# Conductor loss of a gold coplanar line on GaAs: both side walls recede

## Line and conventions

Two parallel gold conductors of round cross-section carry $+I$ and $-I$. Their width (diameter) is $w$ = 10 µm and their axes are $D$ = 15 µm apart. Both axes lie in the surface of a GaAs half-space, so each conductor is half sunk into it, with air above. The frequency is $f$ = 94 GHz.

Premises of the model:

- The permeability is $\mu_0$ everywhere, and the GaAs is lossless with its static relative permittivity $\varepsilon_r$ = 12.87 (compiled value at 300 K, Rakita 2019).
- The gold has an assumed conductivity $\sigma$ = 4 × 10⁷ S/m.
- The wave is quasi-TEM. The spacing $D$ is 0.017 of the plane-wave wavelength in GaAs.
- The conductors are thick and smoothly curved compared with the skin depth $\delta=1/\sqrt{\pi f\mu_0\sigma}$ = 0.260 µm. Their radius is 19.3 skin depths.

Primes mean "per unit length". The surface resistance is $R_s=1/(\sigma\delta)$ = 0.0963 Ω. The recession $n$ is the distance by which **every** conductor wall moves into the metal, with the axes fixed.

**External inductance.** Put the axes at $x=\pm D/2$. The field outside the metal is that of two filaments $\pm I$ at $x=\pm p$, with $p=\tfrac12\sqrt{D^2-w^2}$, because each conductor's circle is a locus of constant distance ratio to the filaments and hence a field line. The flux through the gap gives

$$L'=\frac{\mu_0}{2\pi}\int_{-(D-w)/2}^{(D-w)/2}\left(\frac1{p+x}+\frac1{p-x}\right)dx=\frac{\mu_0}{\pi}\,\mathrm{arcosh}\frac Dw .$$

## Wrong attempt (do not use)

**This attempt contains an error and its result is wrong.** It starts from Wheeler's rule, $R'=(R_s/\mu_0)\,dL'/dn$, which is derived further down.

1. The walls recede by $n$, so the width becomes $w-n$.
2. Hence $L'(n)=\dfrac{\mu_0}{\pi}\,\mathrm{arcosh}\dfrac{D}{w-n}$.
3. Differentiating at $n=0$ and inserting the result in the rule gives

$$R'_{\text{wrong}}=\frac{R_s}{\pi w}\,\frac{D}{\sqrt{D^2-w^2}} .$$

For this line that is 4.11 Ω/mm.

## Symptom

The loss falls below a lower bound. Let $H$ be the tangential field amplitude on the wall. Each conductor has perimeter $\pi w$ and $\oint H\,dl=I$, so the Cauchy–Schwarz inequality gives $\oint H^2dl\ge I^2/(\pi w)$. The two conductors together therefore obey

$$R'\ge R'_{\min}=\frac{2R_s}{\pi w},$$

which is 6.13 Ω/mm here. The wrong result lies below this bound whenever $D/w>2/\sqrt3$, and this line has $D/w$ = 1.50.

## Faulty line

Step 1 is at fault. The width is measured from the left wall to the right wall of one conductor, and both recede by $n$:

$$w\to w-2n .$$

The gap $D-w$ correspondingly grows by $2n$.

## Mended derivation

**The rule.** With peak amplitudes, the mean power lost per length is $\tfrac12R_s\oint H^2dl=\tfrac12R'I^2$, where the integral runs over all walls. Thus

$$R'=\frac{R_s}{I^2}\oint H^2dl .$$

Now consider a static field with the same wall values $H$ and current $I$. The magnetic pressure $\tfrac12\mu_0H^2$ pushes the walls into the metal. At fixed flux $\Phi=L'I$, its work is taken from the energy $\Phi^2/(2L')$:

$$\frac{\mu_0}{2}\oint H^2dl=-\frac{d}{dn}\frac{\Phi^2}{2L'}=\frac{I^2}{2}\frac{dL'}{dn}.$$

Eliminating the integral gives

$$R'=\frac{R_s}{\mu_0}\frac{dL'}{dn}.$$

**The line.** With $w\to w-2n$,

$$\frac{dL'}{dn}=-2\frac{\partial L'}{\partial w}=\frac{2\mu_0}{\pi w}\frac{D}{\sqrt{D^2-w^2}},\qquad
R'=\frac{2R_s}{\pi w}\frac{D}{\sqrt{D^2-w^2}} .$$

The last factor exceeds 1, so the bound is respected. Integrating $H^2$ from the filament field directly gives the same $R'$.

At which spacings does the lower bound expose the wrong result? The plot shows $R'$ from both width rules against the axis spacing $D$, with $w$ = 10 µm, $f$ = 94 GHz and $\sigma$ = 4 × 10⁷ S/m held fixed. The wrong curve drops below $R'_{\min}$ beyond $D$ = 11.5 µm, whereas the correct curve stays above the bound and approaches it as the conductors move apart.

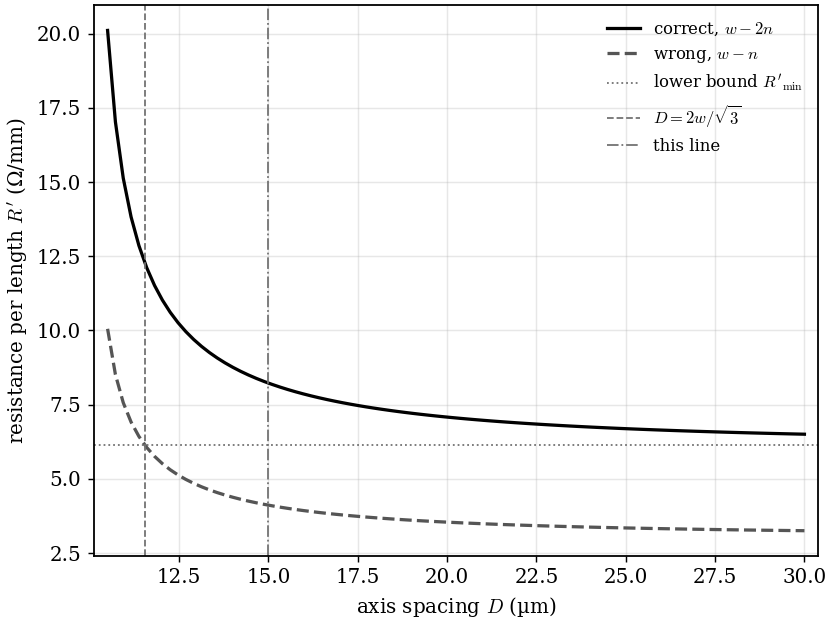

**Attenuation.** By mirror symmetry the electric field at the GaAs surface is tangential. The air-line potential therefore still solves the problem, and the capacitance is multiplied by $(1+\varepsilon_r)/2$:

$$Z_0=\frac1\pi\sqrt{\frac{\mu_0}{\varepsilon_0}}\sqrt{\frac{2}{1+\varepsilon_r}}\;\mathrm{arcosh}\frac Dw .$$

This is 43.8 Ω. To first order in $R'/(\omega L')$, with $\omega=2\pi f$, the amplitude attenuation constant is

$$\alpha_c=\frac{R'}{2Z_0}=\frac{R_s}{2\mu_0Z_0}\frac{dL'}{dn}.$$

Multiplying by $20/\ln 10$ converts it from nepers to decibels.

## Size of the error

| Width after recession | $R'$ (Ω/mm) | $\alpha_c$ (dB/mm) |
|---|---|---|
| $w-n$ (wrong) | 4.11 | 0.408 |
| $w-2n$ (correct) | 8.23 | 0.815 |

The slip halves both quantities. At 94 GHz it hides 0.408 dB of conductor loss per millimetre of this model line.